Symmetry and planarity theorems for the inertia tensor

Problem

A rigid body consists of point masses.
(a) Construct its inertia tensor and define the principal moments Ia ≤ Ib ≤ Ic.
(b) Prove that Ia + Ib − Ic = 2 Σ mᵢcᵢ² ≥ 0, with equality if and only if the body is planar.
(c) Show that a symmetry operation leaves the inertia tensor unchanged.
(d) Prove that a Cₙ axis with n ≥ 3 is a principal axis and that the moments perpendicular to it are equal.
(e) Prove the same for an S₄ axis.
(f) Prove that two non-coincident axes of these kinds make all three moments equal.
(g) Deduce the rotational levels of such bodies.
(h) Illustrate the results with rigid models of CH₄ and SF₆.

Premises and conventions

P1. The body has a finite number of masses mᵢ > 0, at least two, at distinct positions rᵢ that are fixed in a frame attached to the body. The total mass is M = Σ mᵢ, and every sum runs over all the masses.

P2. The origin is the centre of mass, so that Σ mᵢrᵢ = 0. Axes are orthonormal, vectors are columns, ᵀ denotes the transpose, tr the trace and 𝟙 the unit matrix. Rotations move the body and are counted positive by the right-hand rule.

P3. A symmetry operation is a distance-preserving map of space that carries each mass to the position of an equal mass. Different isotopes count as different masses. The body has a Cₙ axis if the rotation through 2π/n about that line is a symmetry operation. It has an S₄ axis if the rotation through π/2 about that line, followed by reflection in a plane perpendicular to it, is a symmetry operation.

P4. The body is called planar if some plane contains all its masses; this includes linear bodies. It is an asymmetric top if its three principal moments differ, a symmetric top if two are equal and the third differs, and a spherical top if all three are equal.

Solution

(a) The inertia tensor

When the body turns with angular velocity ω about its centre of mass, mass i has the velocity ω × rᵢ. By the identity |ω × r|² = |ω|²|r|² − (ω·r)², the kinetic energy is

T = ½ Σ mᵢ |ω × rᵢ|² = ½ ωᵀIω,

where the inertia tensor is

I = Σ mᵢ (|rᵢ|² 𝟙 − rᵢrᵢᵀ).   (1)

Its elements are Ixx = Σ mᵢ(yᵢ² + zᵢ²), Ixy = −Σ mᵢxᵢyᵢ, and so on. Define the planar moment tensor P = Σ mᵢrᵢrᵢᵀ. Since tr P = Σ mᵢ|rᵢ|², equation (1) becomes

I = (tr P) 𝟙 − P,   tr I = 3 tr P − tr P = 2 Σ mᵢ|rᵢ|².   (2)

If the positions qᵢ are given from another origin, the centre of mass lies at G = Σ mᵢqᵢ/M and rᵢ = qᵢ − G. On expanding Σ mᵢ(qᵢ − G)(qᵢ − G)ᵀ, each of the two cross terms gives −MGGᵀ and the last term gives +MGGᵀ. Hence

P = Σ mᵢqᵢqᵢᵀ − MGGᵀ.   (3)

The matrix I is real and symmetric, so by the spectral theorem it has three orthonormal eigenvectors with real eigenvalues. A line through the centre of mass along an eigenvector is a principal axis, and the eigenvalue is its principal moment. We label three perpendicular principal axes a, b, c so that Ia ≤ Ib ≤ Ic, and write aᵢ, bᵢ, cᵢ for the coordinates of mass i along them.

(b) The planarity theorem

By (2), P = (tr P) 𝟙 − I, so P is diagonal in the frame in which I is diagonal. Its diagonal elements there are

Pa = Σ mᵢaᵢ²,   Pb = Σ mᵢbᵢ²,   Pc = Σ mᵢcᵢ²,

and (2) reads

Ia = Pb + Pc,   Ib = Pa + Pc,   Ic = Pa + Pb.   (4)

Because Ib − Ia = Pa − Pb and Ic − Ib = Pb − Pc, the order of the moments implies Pa ≥ Pb ≥ Pc. Add the first two equations of (4) and subtract the third. The terms Pa and Pb cancel, leaving

Γ ≡ Ia + Ib − Ic = 2Pc = 2 Σ mᵢcᵢ² ≥ 0.   (5)

The inequality holds because each mass is positive and each square is non-negative.

Suppose that Γ = 0. A sum of non-negative terms vanishes only if every term does, so every cᵢ is zero. All the masses lie in the ab plane, and the body is planar.

For the converse, consider any plane e·r = p, where e is a unit normal with components ea, eb, ec and p is a constant. The signed distance of mass i from this plane is e·rᵢ − p. The mass-weighted sum of the squared distances is

Σ mᵢ(e·rᵢ − p)² = eᵀPe − 2p e·Σ mᵢrᵢ + Mp².

The middle term vanishes by P2. Since Pc is the smallest planar moment and ea² + eb² + ec² = 1,

Σ mᵢ(e·rᵢ − p)² = Pa ea² + Pb eb² + Pc ec² + Mp² ≥ Pc.   (6)

If the body is planar, choose the plane that contains it. The left side of (6) is then zero, so Pc ≤ 0. Together with (5) this gives Pc = 0 and Γ = 0.

Result: Ia + Ib ≥ Ic, and Ia + Ib = Ic if and only if the rigid body is planar.

The ab plane attains the bound in (6). Thus Γ/2 is the least mass-weighted sum of squared distances of the masses from a plane.

For a planar body, (4) gives Ia = Pb. If Pb = 0, all masses lie on the a axis, and the body is linear with Ia = 0 and Ib = Ic. If Pb > 0, then Ic − Ib = Ia > 0, so the largest moment is distinct from the other two and its axis is the normal to the plane. In neither case are all three moments equal: a spherical top cannot be planar.

(c) Invariance under a symmetry operation

A distance-preserving map of space has the form r → Qr + t, where Q is an orthogonal matrix (QQᵀ = 𝟙) and t is a vector. By P3, a symmetry operation permutes the masses:

Qrᵢ + t = rⱼ with mⱼ = mᵢ,

where j runs once through all the labels as i does. Multiply by mᵢ and sum:

Q Σ mᵢrᵢ + Mt = Σ mⱼrⱼ.

Both sums vanish by P2, so t = 0, and the centre of mass is a fixed point of the operation. The fixed points of a rotation through 2π/n with n ≥ 2 form its axis. An S₄ operation has a single fixed point, where its axis meets the reflecting plane. Every such axis therefore passes through the centre of mass.

With t = 0, the same relabelling gives

QPQᵀ = Σ mᵢ(Qrᵢ)(Qrᵢ)ᵀ = Σ mⱼrⱼrⱼᵀ = P.

Insert this in (2) and use QQᵀ = 𝟙:

QIQᵀ = (tr P) 𝟙 − P = I.   (7)

Result: the inertia tensor is unchanged by every symmetry operation, whether det Q is +1 or −1.

(d) A Cₙ axis with n ≥ 3

Take the symmetry axis as the z axis and any two perpendicular directions normal to it as x and y. The rotation R(θ) about z acts as

(x, y, z) → (x cos θ − y sin θ, x sin θ + y cos θ, z).

Multiplying out I′ = R(θ) I R(θ)ᵀ gives

I′zz = Izz,
I′xz = Ixz cos θ − Iyz sin θ,
I′yz = Ixz sin θ + Iyz cos θ,
I′xx = Ixx cos²θ − 2Ixy sin θ cos θ + Iyy sin²θ,
I′yy = Ixx sin²θ + 2Ixy sin θ cos θ + Iyy cos²θ,
I′xy = (Ixx − Iyy) sin θ cos θ + Ixy (cos²θ − sin²θ).

Introduce s = (Ixx + Iyy)/2, d = (Ixx − Iyy)/2 and f = Ixy. With the double-angle formulas, the last three lines become

s′ = s,
d′ = d cos 2θ − f sin 2θ,
f′ = d sin 2θ + f cos 2θ.   (8)

The six independent elements thus fall into three groups. The numbers Izz and s are unchanged, the pair (Ixz, Iyz) is rotated through θ, and the pair (d, f) is rotated through 2θ. Equation (7) requires each pair to be unchanged.

A pair (X, Y) that is unchanged by a plane rotation through an angle φ satisfies

(cos φ − 1) X − (sin φ) Y = 0,
(sin φ) X + (cos φ − 1) Y = 0.

The determinant of this homogeneous system is

(cos φ − 1)² + sin²φ = 2 − 2 cos φ = 4 sin²(φ/2).   (9)

If it is not zero, X = Y = 0. Applying this with φ = θ and with φ = 2θ, we find that I′ = I implies

Ixz = Iyz = 0, provided sin(θ/2) ≠ 0,   (10)

Ixx = Iyy and Ixy = 0, provided sin θ ≠ 0.   (11)

Now put θ = 2π/n. For n ≥ 2 the angle θ/2 lies strictly between 0 and π, so (10) applies. The tensor then maps the z direction onto a multiple of itself, which makes z a principal axis. For n ≥ 3 the angle θ itself lies strictly between 0 and π, so (11) applies as well. The tensor is diagonal, with Ixx = Iyy ≡ I⊥ and Izz ≡ I∥. If u is the unit vector along the axis, this can be written without reference to x and y:

I = I⊥ 𝟙 + (I∥ − I⊥) uuᵀ.   (12)

Result: a Cₙ axis with n ≥ 3 is a principal axis. Every line through the centre of mass perpendicular to it is also a principal axis, and all these lines have the same moment I⊥.

For I∥ < I⊥ the symmetry axis is the a axis and the top is called prolate. For I∥ > I⊥ it is the c axis and the top is called oblate. In the oblate case (5) becomes 2I⊥ − I∥ ≥ 0, so that I⊥ < I∥ ≤ 2I⊥, with I∥ = 2I⊥ if and only if the body is planar.

The condition n ≥ 3 cannot be weakened to n = 2, for which sin θ = 0. As a counterexample, place two masses m₁ at (±x₀, 0, 0), two masses m₂ at (0, ±y₀, 0) and two masses m₃ at (0, 0, ±z₀). Each coordinate axis is a C₂ axis, and P is diagonal with the elements

2m₁x₀²,   2m₂y₀²,   2m₃z₀².   (13)

When these three numbers differ, (4) gives three different moments.

(e) An S₄ axis

With the axis along z, the operation is

S: (x, y, z) → (−y, x, −z).

The rotation R(3π/2) sends (x, y, z) to (y, −x, z), and therefore S = −R(3π/2). The matrix appears twice in (7), so the two minus signs cancel:

I = SISᵀ = R(3π/2) I R(3π/2)ᵀ.

The tensor is thus unchanged by R(3π/2), whether or not that rotation is a symmetry operation of the body. At θ = 3π/2 we have sin²(θ/2) = 1/2 and sin²θ = 1, so both (10) and (11) apply.

Result: an S₄ axis is a principal axis, the perpendicular moments are equal, and I has the form (12).

(f) Two non-coincident axes

Let the body have two different axes, each of them either a Cₙ axis with n ≥ 3 or an S₄ axis, with unit vectors u and w. By (c) both pass through the centre of mass. Being different lines through one point, they are not parallel, and the angle γ between them has sin γ ≠ 0. Equation (12) holds for each axis:

I = λ₁ 𝟙 + κ₁ uuᵀ = λ₂ 𝟙 + κ₂ wwᵀ.   (14)

Here λ₁ and λ₂ are the moments perpendicular to the two axes, and κ₁ and κ₂ are the corresponding differences I∥ − I⊥.

First, the vector v = u × w is not zero and is perpendicular to both u and w. Applying the two forms in (14) to it gives λ₁v = λ₂v, so λ₁ = λ₂.

Second, the traces of the two forms are equal: 3λ₁ + κ₁ = 3λ₂ + κ₂. Hence κ₁ = κ₂ ≡ κ.

Third, (14) now reduces to κ(uuᵀ − wwᵀ) = 0. Multiply by uᵀ on the left and by u on the right, and use u·w = cos γ:

κ(1 − cos²γ) = κ sin²γ = 0.

Since sin γ ≠ 0, it follows that κ = 0. The argument includes perpendicular axes, for which sin²γ = 1. The tensor is a multiple of the unit matrix, I = I₀ 𝟙, and its trace, given by (2), fixes the multiple:

Ia = Ib = Ic = I₀ = (2/3) Σ mᵢ|rᵢ|².   (15)

Result: the body is a spherical top, and every line through its centre of mass is a principal axis. From (4) and (5), P = (I₀/2) 𝟙 and Γ = I₀ > 0.

The symmetry condition is sufficient but not necessary. In the six-mass body of (13), choose three different masses and adjust the distances so that m₁x₀² = m₂y₀² = m₃z₀². The body is then a spherical top. By P3 each of its symmetry operations maps each pair of equal masses onto itself, so Q is diagonal with elements ±1 and Q² = 𝟙. This excludes both S₄ and Cₙ with n ≥ 3.

(g) Rotational levels

Assume a non-linear body, so that Ia > 0, and leave nuclear spin and the exchange symmetry of identical nuclei out of the count of states. The angular momentum is L = Iω. In the principal frame the kinetic energy of (a) gives the rigid-rotor Hamiltonian

H = La²/(2Ia) + Lb²/(2Ib) + Lc²/(2Ic).

With h the Planck constant and ħ = h/(2π), define the rotational constants as frequencies:

A = h/(8π²Ia),   B = h/(8π²Ib),   C = h/(8π²Ic).   (16)

In these terms the planarity theorem (5) is

1/A + 1/B − 1/C = (16π²/h) Σ mᵢcᵢ² ≥ 0.

For a tensor of the form (12), with z along u, use Lx² + Ly² = L² − Lz² to obtain

H = L²/(2I⊥) + [1/(2I∥) − 1/(2I⊥)] Lz².

By the quantum theory of angular momentum, a rigid rotor has simultaneous eigenstates of L², of the body-fixed component Lz and of one space-fixed component. The first two have the eigenvalues ħ²J(J + 1) and ħK, with J = 0, 1, 2, … and K = −J, …, J. The space-fixed component takes 2J + 1 values and does not appear in H. For prolate and oblate tops alike Ib = I⊥, so the energies are

E/h = BJ(J + 1) + (A − B)K²   (prolate),
E/h = BJ(J + 1) + (C − B)K²   (oblate).   (17)

Under the conditions of (f), A = B = C and the term in K² vanishes:

E/h = BJ(J + 1).   (18)

Each level of the spherical top then contains (2J + 1)² rotational states.

(h) Numerical illustration: CH₄ and SF₆

We model CH₄ as a rigid regular tetrahedron with an assumed C–H distance ρ = 1.1 Å, and SF₆ as a rigid regular octahedron with an assumed S–F distance σ = 1.55 Å. The same positions are assumed when deuterium, D, replaces H. The given masses are mH = 1.00783 amu, mD = 2.0141 amu, mC = 12 amu, mF = 18.9984 amu and mS = 31.9721 amu. All the numbers below belong to these models.

The tetrahedron. Put C at the origin and, with ℓ = ρ/√3, the H atoms at

q₁ = ℓ(1, 1, 1),   q₂ = ℓ(1, −1, −1),   q₃ = ℓ(−1, 1, −1),   q₄ = ℓ(−1, −1, 1).

These vectors sum to zero, so the origin is the centre of mass. The map (x, y, z) → (z, x, y) is a rotation through 2π/3 about q₁ and permutes the atoms as 2 → 3 → 4 → 2. The operation S of (e) permutes them as 1 → 3 → 4 → 2 → 1. There is thus a C₃ axis along q₁ and an S₄ axis along z. They do not coincide, and (15) gives

I₀(CH₄) = (2/3)·4mHρ² = (8/3) mHρ² = 3.252 amu Å².

By (16), B = 155.4 GHz.

The octahedron. Put S at the origin and the F atoms at ±σ on each coordinate axis. The x and z axes are two C₄ axes, and (15) gives

I₀(SF₆) = (2/3)·6mFσ² = 4mFσ² = 182.6 amu Å².

By (16), B = 2.768 GHz. The central mass enters neither moment, because it lies at the centre of mass. By (18) the level J = 1, with nine rotational states, lies at E/h = 2B, which is 310.8 GHz for CH₄ and 5.536 GHz for SF₆.

Keeping one threefold axis. Replace atom 1 of the tetrahedron by D to obtain CH₃D. Write δ = mD − mH, M₀ = mC + 4mH and u = q₁/ρ. The centre of mass moves to G = δρu/(M₀ + δ), and (3) gives

P = (I₀/2) 𝟙 + m*ρ² uuᵀ,   m* = δ − δ²/(M₀ + δ) = δM₀/(M₀ + δ),

where I₀ is the moment of CH₄. By (2),

I = (I₀ + m*ρ²) 𝟙 − m*ρ² uuᵀ.

This has the form (12) and describes a prolate top, with

Ia = I₀ = 3.252 amu Å²,   Ib = Ic = I₀ + m*ρ² = 4.398 amu Å².

The constants are A = 155.4 GHz and B = C = 114.9 GHz. By (17) the level J = 1 splits into three states with K = 0 at 2B = 229.8 GHz and six states with K = ±1 at A + B = 270.3 GHz.

Keeping a twofold axis. Replace atoms 1 and 4 by D to obtain CH₂D₂, which has a C₂ axis along z. In the coordinates ξ = (x + y)/√2, η = (y − x)/√2 and z, the D atoms lie at (±√2 ℓ, 0, ℓ) and the H atoms at (0, ±√2 ℓ, −ℓ). The centre of mass lies on the z axis at 2δℓ/(M₀ + 2δ). The off-diagonal sums in (3) vanish, and the diagonal elements are

Pξ = 4mDℓ² = 3.249 amu Å²,
Pz = 2(mH + mD)ℓ² − 4δ²ℓ²/(M₀ + 2δ) = 2.347 amu Å²,
Pη = 4mHℓ² = 1.626 amu Å².

Since Pξ > Pz > Pη, the axes a, b, c lie along ξ, z, η. Equation (4) gives an asymmetric top with

Ia = 3.973 amu Å²,   Ib = 4.875 amu Å²,   Ic = 5.597 amu Å².

Here Γ = 2Pη = (8/3) mHρ² = 3.252 amu Å², the same value as for CH₄ and CH₃D. The added mass lies in the ab plane and so adds nothing to Σ mᵢcᵢ².

Reaching the planar limit. In the octahedron take c along z. The two F atoms at ±σ on this axis are the masses outside the ab plane, so (5) gives Γ = 2·2mFσ² = 182.6 amu Å², equal to I₀(SF₆) as (f) requires. Removing these two atoms leaves a centred square with one C₄ axis, for which Pa = Pb = 2mFσ² and Pc = 0. By (4),

Ia = Ib = 2mFσ² = 91.29 amu Å²,   Ic = 4mFσ² = 182.6 amu Å².

The square is an oblate top with I∥ = 2I⊥ and Ia + Ib − Ic = 0.

The distance z₀ of the two axial F atoms from S is varied in the plot, with the other four held at σ = 1.55 Å, so that (4) and (13) give I∥ = 4mFσ² and I⊥ = 2mF(σ² + z₀²). The two moments cross at the spherical top, z₀ = σ, beyond which the top is prolate and Γ coincides with I∥. For z₀ < σ the top is oblate and Γ = 4mFz₀², which vanishes only in the planar limit z₀ → 0, where the moments become those of the square.

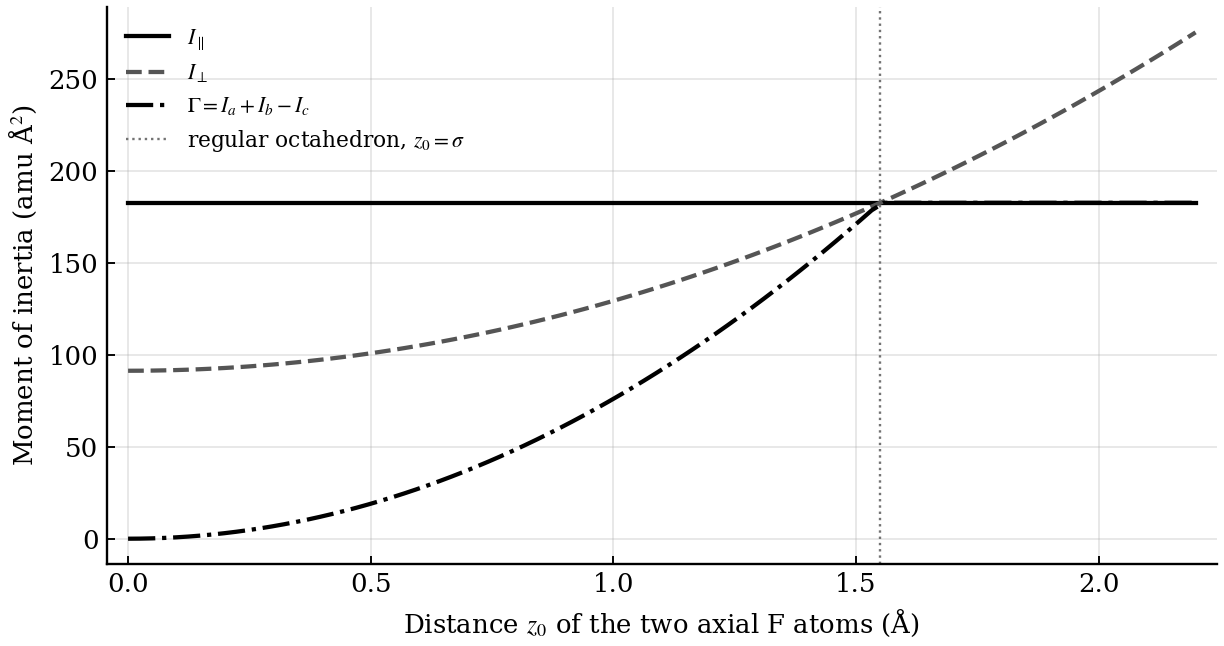

